\section*{Pair additivity and the half-coverage symmetry of an adsorbed layer}

\subsection*{1. Lattice gas}

Adatoms occupy $M$ equivalent sites of a periodic lattice with coordination number $z$. Each site holds at most one atom, $n_i=0$ or $1$. The number of adatoms is $N=\sum_i n_i$ and the coverage is $\theta=\langle N\rangle/M$. For Br on Ag(100) the model takes one site per surface cell: a square lattice, $z=4$, with a large even number of sites along each edge.

The layer is in equilibrium with a reservoir of chemical potential $\mu$ at temperature $T$, and $\beta=1/(k_BT)$. The energy $H$ of a configuration is counted from the bare surface. It includes the free energy of vibrations and solvent at the given $T$ and is taken to be independent of $\mu$. The grand potential per site and the coverage are
\begin{equation}
\omega=-\frac{1}{\beta M}\ln\sum_{\{n\}}\exp[-\beta(H-\mu N)],
\qquad
\theta=-\frac{\partial\omega}{\partial\mu}.
\label{eq:omega}
\end{equation}
On a finite lattice $\partial\theta/\partial\mu=\beta\,\mathrm{Var}(N)/M>0$, so the isotherm $\theta(\mu)$ has an inverse $\mu(\theta)$.

The assumption to be examined is \emph{pair additivity}: the energy is a sum of site and pair terms,
\begin{equation}
H_0=eN+w\sum_{\langle ij\rangle}n_in_j .
\label{eq:H0}
\end{equation}
Here $e$ is the site energy and $w$ the energy of a nearest-neighbour pair, with $w>0$ for repulsion. Each pair is counted once.

\subsection*{2. Ising form and the symmetry point}

Put $n_i=(1+s_i)/2$ with $s_i=\pm1$. Then $n_in_j=(1+s_i+s_j+s_is_j)/4$. There are $Mz/2$ bonds and each site belongs to $z$ of them, so
\begin{equation}
H_0-\mu N=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i
+M\left(\frac{e-\mu}{2}+\frac{zw}{8}\right),
\label{eq:ising}
\end{equation}
\begin{equation}
J=-\frac{w}{4},\qquad h=\frac{\mu-e}{2}-\frac{zw}{4}.
\label{eq:Jh}
\end{equation}
Repulsion gives an antiferromagnetic coupling. The magnetisation per site is $m=2\theta-1$.

Reversing all spins exchanges atoms and holes. It leaves the bond sum unchanged and has the same effect on the field term as $h\to-h$. The constant cancels from averages. Hence $m(-h)=-m(h)$. The field vanishes at $\mu=\mu_0$ and equals $x/2$ at $\mu=\mu_0+x$, which gives
\begin{equation}
\theta_0(\mu_0+x)+\theta_0(\mu_0-x)=1,
\qquad
\mu_0=e+\frac{zw}{2}.
\label{eq:sym}
\end{equation}
The subscript on $\theta_0$ marks the isotherm of the pair model. In particular $\theta_0(\mu_0)=1/2$ at every temperature.

\subsection*{3. Where additivity enters}

Write $H-\mu N$ as a polynomial in the spins. Under spin reversal, terms of even degree are unchanged and terms of odd degree change sign. Pair additivity limits the degree to two, so the odd part is the linear term. Its coefficient is the same on all sites, because the sites are equivalent. One choice of $\mu$ therefore removes the whole odd part. This is the step that uses additivity.

The range of the interaction plays no part in this step. For translation-invariant pair energies $w_{ij}$ of any range with a finite sum, the same substitution gives
\begin{equation}
h=\frac{\mu-e}{2}-\frac14\sum_{j\ne i}w_{ij},
\qquad
\mu_0=e+\frac12\sum_{j\ne i}w_{ij},
\end{equation}
and the symmetry holds about this $\mu_0$. On equivalent sites, the lowest degree that can break it is three.

\subsection*{4. The trio term}

From here on $z=4$ and $\mu_0=e+2w$. Let an adatom with $\nu$ occupied nearest neighbours have the energy $\epsilon(\nu)$, so that $H=\sum_i n_i\,\epsilon(\nu_i)$. Newton's forward-difference formula gives
\begin{equation}
\epsilon(\nu)=e+\frac{w}{2}\,\nu+t\,\frac{\nu(\nu-1)}{2}+\dots,
\qquad
t=\epsilon(2)-2\epsilon(1)+\epsilon(0).
\end{equation}
The first two terms reproduce Eq.~\eqref{eq:H0}, each pair being shared by two atoms. Additivity thus means that $\epsilon$ is linear in $\nu$. Keep the curvature $t$ and set the higher differences to zero:
\begin{equation}
H=H_0+tQ,
\qquad
Q=\sum_i n_i\,\frac{\nu_i(\nu_i-1)}{2}=\sum_{\text{trios}}n_in_jn_k .
\label{eq:H}
\end{equation}
A trio is a centre site together with two of its four neighbours. An isolated pair still has the energy $2e+w$. An isolated trio has $3e+2w+t$.

The counts on the square lattice are as follows.
\begin{itemize}
\item There are 6 trios per site, 4 bent and 2 straight.
\item A site belongs to 18 trios: to 6 as the centre and to $4\times3=12$ as an end.
\item A nearest-neighbour bond belongs to 6 trios, 3 for each choice of the centre.
\item A diagonal pair forms the ends of 2 trios. A pair two spacings apart along an axis forms the ends of 1.
\end{itemize}
Expand each product $(1+s_i)(1+s_j)(1+s_k)/8$ and use these counts:
\begin{equation}
Q=\frac18\Big[6M+18\sum_i s_i+6S_1+2S_2+S_3+\sum_{\text{trios}}s_is_js_k\Big].
\label{eq:Q}
\end{equation}
Here $S_1$, $S_2$ and $S_3$ are the sums of $s_is_j$ over nearest-neighbour, diagonal and two-spacing pairs. Up to a constant,
\begin{equation}
H-\mu N=-\sum_{r=1}^{3}J_rS_r-h\sum_i s_i+\frac{t}{8}\sum_{\text{trios}}s_is_js_k ,
\label{eq:ising3}
\end{equation}
\begin{equation}
J_1=-\frac{w+3t}{4},\quad J_2=-\frac{t}{4},\quad J_3=-\frac{t}{8},\quad
h=\frac12\Big(\mu-\mu_0-\frac{9t}{2}\Big).
\label{eq:couplings}
\end{equation}
The trio energy has three effects. It changes the pair couplings, which are even under spin reversal. It moves the zero of the field by $9t/2$. It also adds a three-spin term, which is odd and which no choice of $\mu$ cancels.

\subsection*{5. First-order correction}

Let $\tau=\langle Q\rangle/M$ be the number of occupied trios per site. Equation~\eqref{eq:omega} gives $\tau=\partial\omega/\partial t$. Equality of the mixed derivatives of $\omega$ gives
\begin{equation}
\left(\frac{\partial\theta}{\partial t}\right)_{\mu}
=-\left(\frac{\partial\tau}{\partial\mu}\right)_{t},
\qquad
\left(\frac{\partial\mu}{\partial t}\right)_{\theta}
=\left(\frac{\partial\tau}{\partial\theta}\right)_{t}.
\label{eq:maxwell}
\end{equation}
The second relation follows from the first on division by $-\partial\theta/\partial\mu$. To first order in $t$, the chemical potential needed for a given coverage therefore rises by $t\,\tau_0'(\theta)$. Here $\tau_0(\theta)$ is evaluated in the pair model and the prime denotes the derivative. The expansion holds on a finite lattice. For $M\to\infty$ it requires that the derivatives exist at the coverage considered.

Measure the asymmetry by the midpoint of the chemical potentials of two complementary coverages:
\begin{equation}
D(\theta)=\frac{\mu(\theta)+\mu(1-\theta)}{2}-\mu_0 .
\label{eq:Ddef}
\end{equation}
Equation~\eqref{eq:sym} states that $D=0$. A constant $D$ would mean symmetry about a displaced centre. The value $D(1/2)$ is the shift of the half-coverage point. From Eq.~\eqref{eq:maxwell},
\begin{equation}
D(\theta)=\frac{t}{2}\big[\tau_0'(\theta)+\tau_0'(1-\theta)\big]+O(t^2).
\label{eq:D1}
\end{equation}

Now average Eq.~\eqref{eq:Q} in the pair model:
\begin{equation}
\tau_0=\frac18\big[6+18m+P(m)+6g(m)\big].
\end{equation}
Here $P=\langle 6S_1+2S_2+S_3\rangle/M$, and $g$ is the mean of $\langle s_is_js_k\rangle$ over all trios. By spin reversal $P$ is even in $m$ and $g$ is odd, so $P'$ is odd and $g'$ is even. Use $\mathrm{d}/\mathrm{d}\theta=2\,\mathrm{d}/\mathrm{d}m$ and note that $\theta\to1-\theta$ is $m\to-m$. Then $P'$ cancels from Eq.~\eqref{eq:D1}, leaving
\begin{equation}
D(\theta)=t\left[\frac92+\frac32\,g'(m)\right]+O(t^2).
\label{eq:D}
\end{equation}
The first term is the shift of the zero of the field. The second comes from the three-spin term and is of the same order in $t$.

The correction to Eq.~\eqref{eq:sym} itself follows. Choose a trial centre $\mu_0+\delta$, with $\delta$ of order $t$, and define the symmetry defect
\begin{equation}
A(x)=\theta(\mu_0+\delta+x)+\theta(\mu_0+\delta-x)-1 .
\label{eq:Adef}
\end{equation}
To first order each coverage differs from its pair-model value by $\chi\,(\delta-t\tau_0')$, where $\chi=\partial\theta_0/\partial\mu$. By Eq.~\eqref{eq:sym}, $\chi$ is the same at $\mu_0+x$ and $\mu_0-x$. Adding the two changes gives
\begin{equation}
A(x)=2\chi\,\big[\delta-D(\theta_0)\big]+O(t^2),
\label{eq:A}
\end{equation}
with $\chi$ and $\theta_0$ taken at $\mu_0+x$.

\subsection*{6. Two results for any $t$ and $T$}

\paragraph{Ends of the isotherm.}
For $\mu\to-\infty$ the layer consists of isolated atoms, each of energy $e$. For $\mu\to+\infty$ it is full except for isolated holes. Removing one atom from the full layer removes 4 pairs and 18 trios. To leading order in the fraction of atoms or of holes,
\begin{equation}
\theta=\exp[\beta(\mu-e)],
\qquad
1-\theta=\exp[\beta(e+4w+18t-\mu)],
\label{eq:tails}
\end{equation}
respectively. Solve both for $\mu$ at equal fractions. The logarithms cancel in Eq.~\eqref{eq:Ddef}, and
\begin{equation}
D(0)\equiv\lim_{\theta\to0}D(\theta)=9t .
\label{eq:Dend}
\end{equation}

\paragraph{Average over coverage.}
The free energy per site, $\phi=\omega+\mu\theta$, obeys $\mathrm{d}\phi=\mu\,\mathrm{d}\theta$ at fixed $T$. The empty and the full layer are single configurations, without configurational entropy. Thus $\phi(0)=0$, and $\phi(1)=e+2w+6t$ is the energy per site of the full layer. Integration of Eq.~\eqref{eq:Ddef} gives
\begin{equation}
\int_0^1D(\theta)\,\mathrm{d}\theta=\phi(1)-\mu_0=6t .
\label{eq:mean}
\end{equation}
The same fact fixes the area under $A$. Integrate Eq.~\eqref{eq:Adef} from $0$ to $X$ with $\theta=-\partial\omega/\partial\mu$. The result is $\omega(\mu_0+\delta-X)-\omega(\mu_0+\delta+X)-X$. For $X\to\infty$ the first term vanishes, while $\omega(\mu)$ approaches $\phi(1)-\mu$ in the second. Hence
\begin{equation}
\int_0^\infty A(x)\,\mathrm{d}x=\delta-6t .
\label{eq:area}
\end{equation}

\paragraph{Consequence.}
Symmetry about any centre would make $D$ constant. Equations~\eqref{eq:Dend} and \eqref{eq:mean} would then require $9t=6t$. For $t\ne0$ the isotherm of Eq.~\eqref{eq:H} therefore has no centre of symmetry, whatever the values of $w$ and $T$.

\subsection*{7. The half-coverage point}

\paragraph{Random layer.}
For $w=0$ the spins of the pair model are independent. Then $g=m^3$ and $\tau_0=6\theta^3$, and to first order in $t$
\begin{equation}
D(\theta)=\frac{9t}{2}\big[1+(2\theta-1)^2\big].
\label{eq:Drandom}
\end{equation}
This has the end value $9t$ and the average $6t$, as Section 6 requires. The half-coverage point moves by $9t/2$, together with the zero of the field.

\paragraph{Ordered layer.}
At $h=0$, reversing the spins of one sublattice changes the sign of $J$ in Eq.~\eqref{eq:ising}. Onsager's result for the infinite square lattice then gives order for $\sinh(2\beta|J|)>1$. For repulsion this reads
\begin{equation}
\beta w>2\ln(1+\sqrt2)=1.76.
\label{eq:onsager}
\end{equation}
The ordered state is the $\mathrm{c}(2\times2)$ checkerboard, with one sublattice full and the other empty. It contains no occupied nearest-neighbour pair and no occupied trio.

Take $\beta w\gg1$ and $\beta|t|\ll1$, so that $|t|\ll w$. Two point defects change the coverage.
\begin{itemize}
\item A vacancy on the full sublattice raises $H-\mu N$ by $\mu-e$.
\item An extra atom on the empty sublattice forms 4 pairs and is the centre of 6 trios. It is the end of none, since its neighbours have no other occupied neighbour. It raises $H-\mu N$ by $e+4w+6t-\mu$.
\end{itemize}
Each defect has $M/2$ sites available. To first order in the two Boltzmann factors,
\begin{equation}
\theta=\frac12+\frac12\exp[-\beta(e+4w+6t-\mu)]-\frac12\exp[-\beta(\mu-e)].
\end{equation}
Equivalently,
\begin{equation}
\theta=\frac12+y\sinh\big[\beta(\mu-\mu_0-3t)\big],
\qquad
y=\exp[-\beta(2w+3t)],
\label{eq:plateau}
\end{equation}
under the premises $\beta w\gg1$, $\beta|t|\ll1$ and $y\exp(\beta|\mu-\mu_0-3t|)\ll1$. Half coverage occurs where the two defects cost the same:
\begin{equation}
\mu_{1/2}=e+2w+3t,\qquad D(1/2)=3t .
\label{eq:half}
\end{equation}

Equation~\eqref{eq:D} gives the same value. In the checkerboard the two ends of a trio carry equal spins, opposite to that of the centre. Changing one spin by $\Delta s$ changes $\sum s_is_js_k$ by $(6-12)\Delta s$ and $\sum s_i$ by $\Delta s$. With $6M$ trios this means $g'=-1$, so $D=(9/2-3/2)\,t=3t$. In the ordered layer the zero of the Ising field thus overstates the shift by the factor $3/2$.

How far is the midpoint shift from the constant that a centre of symmetry would require? The figure shows $D/t$ against coverage for the random layer, Eq.~\eqref{eq:Drandom} with $w=0$ and to first order in $t$: it falls from 9 at the ends to $9/2$ at half coverage, with the average 6. The ordered layer ($\beta w\gg1$, $\beta|t|\ll1$) has the same end value and the same average, but at half coverage it lies lower, at the marked point $D/t=3$.

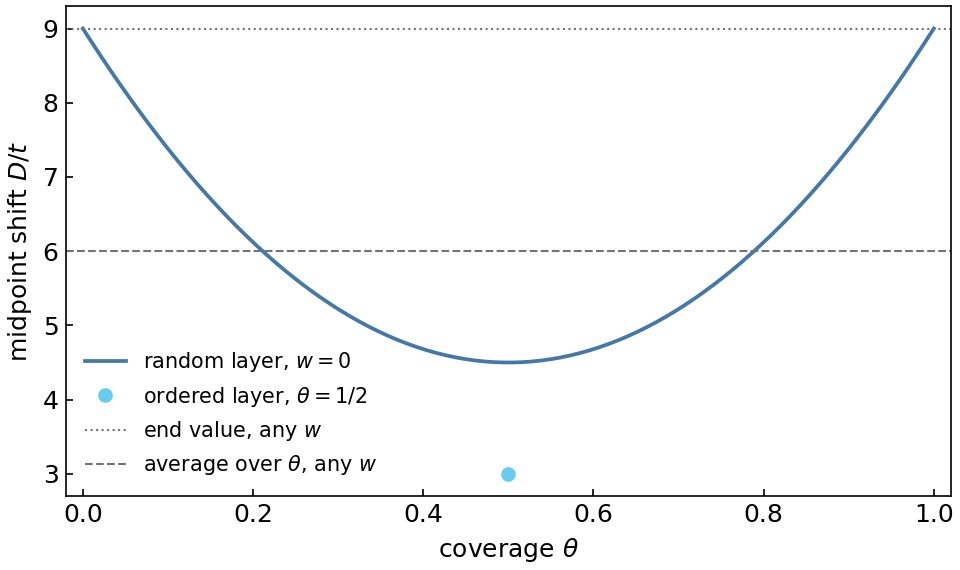

\paragraph{Asymmetry left after recentring.}
Choose $\delta=3t$. Equation~\eqref{eq:plateau} is symmetric about this centre, so $A=0$ to first order in the defect fractions. The ends of the isotherm are not symmetric about it. Write $\theta_\pm=\theta(\mu_{1/2}\pm x)$. For large $x$, Eq.~\eqref{eq:tails} gives
\begin{equation}
\frac{1-\theta_+}{\theta_-}=\exp(12\beta t),
\qquad
A=\theta_-\big[1-\exp(12\beta t)\big].
\label{eq:ratio}
\end{equation}
To first order this is $A=-12\beta t\,\theta_-$, which is Eq.~\eqref{eq:A} with $\chi=\beta\theta_-$ and $\delta-D=-6t$. By Eq.~\eqref{eq:area} the total area under $A$ is $-3t$.

\subsection*{8. A source of $t$: mutual depolarisation}

Give each adatom a dipole $p_i$ normal to the surface. An isolated adatom has the moment $p_0$ and the polarisability $\alpha=4\pi\varepsilon_0\alpha_v$, where $\alpha_v$ is the polarisability volume. Both are effective values that include the response of metal and solution. The model couples nearest neighbours, at the spacing $a$, and omits more distant ones:
\begin{equation}
U=\sum_i n_i\frac{(p_i-p_0)^2}{2\alpha}+G\sum_{\langle ij\rangle}n_in_jp_ip_j,
\qquad
G=\frac{1}{4\pi\varepsilon_0a^3}.
\end{equation}
Define the bare dipolar pair energy $u=Gp_0^2$ and the coupling $\lambda=\alpha G=\alpha_v/a^3$. The dipoles take the values that minimise $U$ in each configuration.

Let $B$ be the adjacency matrix of the occupied sites, $I$ the unit matrix and $\mathbf 1$ the vector of ones. The eigenvalues of $B$ lie between $-4$ and $4$. For $\lambda<1/4$ the matrix $I+\lambda B$ is therefore positive definite, and its inverse has a convergent power series. The minimum lies at $\mathbf p=p_0(I+\lambda B)^{-1}\mathbf 1$, where
\begin{equation}
U=\frac{u}{2\lambda}\Big[N-\mathbf 1^{\mathsf T}(I+\lambda B)^{-1}\mathbf 1\Big].
\label{eq:Umin}
\end{equation}
Since $\mathbf 1^{\mathsf T}B\mathbf 1=\sum_i n_i\nu_i$ and $\mathbf 1^{\mathsf T}B^2\mathbf 1=\sum_i n_i\nu_i^2$,
\begin{equation}
U=\frac u2\sum_i n_i\nu_i-\frac{u\lambda}{2}\sum_i n_i\nu_i^2+O(u\lambda^2).
\end{equation}
Insert $\nu^2=\nu+\nu(\nu-1)$. To first order in $\lambda$ the energy has the form of Eq.~\eqref{eq:H}, with a contribution $u(1-\lambda)$ to $w$ and
\begin{equation}
t=-u\lambda=-\frac{p_0^2\,\alpha_v}{4\pi\varepsilon_0a^6}.
\label{eq:t}
\end{equation}
The trio energy is negative: each neighbour reduces the dipole of the centre atom and so weakens its repulsion with the other neighbour.

The higher orders in $\lambda$ can be summed for the average of $D$, because the first equality of Eq.~\eqref{eq:mean} holds for any $H$. Equation~\eqref{eq:Umin} gives $u/(1+\lambda)$ for an isolated pair and $2u/(1+4\lambda)$ per site for the full layer. With $w$ the energy of the isolated pair and all other contributions additive,
\begin{equation}
\int_0^1D\,\mathrm{d}\theta=\frac{2u}{1+4\lambda}-\frac{2u}{1+\lambda}
=\frac{-6u\lambda}{(1+\lambda)(1+4\lambda)} .
\label{eq:resum}
\end{equation}

\subsection*{9. Size in a model of Br on Ag(100)}

The reservoir is an ideal dilute bromide solution of concentration $C$, and the electrode is at the potential $E$. Take
\begin{equation}
\mu=\mu_{\rm ref}+k_BT\ln\frac{C}{C_{\rm ref}}+\gamma q\,(E-E_{\rm ref}).
\end{equation}
Here $q$ is the elementary charge and $\gamma>0$ is the magnitude of the electrosorption valency, so the coverage rises with $E$. The parameters $\gamma$, $e$, $w$, $p_0$ and $\alpha_v$ are taken to be independent of potential and coverage. At fixed $C$, a shift $D$ in chemical potential is a shift $D/(\gamma q)$ in electrode potential.

The temperature is $T=300$~K. The following parameters are assumed, and the results below belong to this model layer:
\begin{itemize}
\item site spacing $a=0.3$~nm;
\item effective dipole $p_0=1$~debye and polarisability volume $\alpha_v=1$~\AA$^3$;
\item total pair energy $w=0.1$~eV, made up of the dipolar part and an additive short-range repulsion;
\item valency $\gamma=0.7$.
\end{itemize}
They give $u=23.1$~meV, $\lambda=0.0370$ and, from Eq.~\eqref{eq:t}, $t=-0.856$~meV. The premises of the ordered case hold: $\beta w=3.87$ exceeds the threshold of Eq.~\eqref{eq:onsager}, $y=4.8 \times 10^{-4}$, $\beta|t|=0.033$, and $|t|/w=0.0086$.

The midpoint shifts, all zero in the pair model, are:
\begin{center}
\begin{tabular}{lccc}
\hline
Coverage & $D$ & $D$ (meV) & $D/(\gamma q)$ (mV)\\
\hline
$\theta=1/2$ & $3t$ & $-2.57$ & $-3.67$\\
average over $\theta$ & $6t$ & $-5.14$ & $-7.34$\\
$\theta\to0$ and $1$ & $9t$ & $-7.71$ & $-11.0$\\
\hline
\end{tabular}
\end{center}
The entries are of first order in $\lambda$. By Eq.~\eqref{eq:resum} the higher orders multiply the average by $0.84$.

\paragraph{Near half coverage.}
The half-coverage point moves to more negative potential. Its shift is $1.3$\,\% of the pair contribution $2w$ to $\mu_0$. At the uncorrected centre $\mu_0$, Eq.~\eqref{eq:plateau} gives $\theta-1/2=4.8 \times 10^{-5}$. This change is small because the slope of the isotherm at half coverage, $\beta y$, carries the factor $y$.

\paragraph{At the ends.}
Here the trio energy enters through $12\beta t=-0.397$. By Eq.~\eqref{eq:ratio}, the hole fraction at $\mu_{1/2}+x$ is $0.67$ times the coverage at $\mu_{1/2}-x$. The pair model gives 1 for this ratio, and the first-order form $1+12\beta t$ gives $0.60$. At $\theta_-=0.01$, to leading order in $\theta_-$, the two coverages add up to more than 1 by $A=0.0033$.

\paragraph{Over the whole isotherm.}
About the corrected centre the area under $A$, on the potential axis, is $-3t/(\gamma q)=3.67$~mV. Let $E_{1/2}$ be the half-coverage potential, and $\bar E$ the midpoint of the potentials of the coverages $\theta$ and $1-\theta$ in the limit $\theta\to0$. Equations~\eqref{eq:Dend} and \eqref{eq:half} give
\begin{equation}
\bar E-E_{1/2}=\frac{6t}{\gamma q}=-7.34\ \text{mV}.
\end{equation}
The site energy, the pair energy, the concentration and the reference potential cancel from this difference. It vanishes for a pair-additive layer, and for the ordered layer of Eq.~\eqref{eq:H} with known $\gamma$ it determines the sign and size of $t$.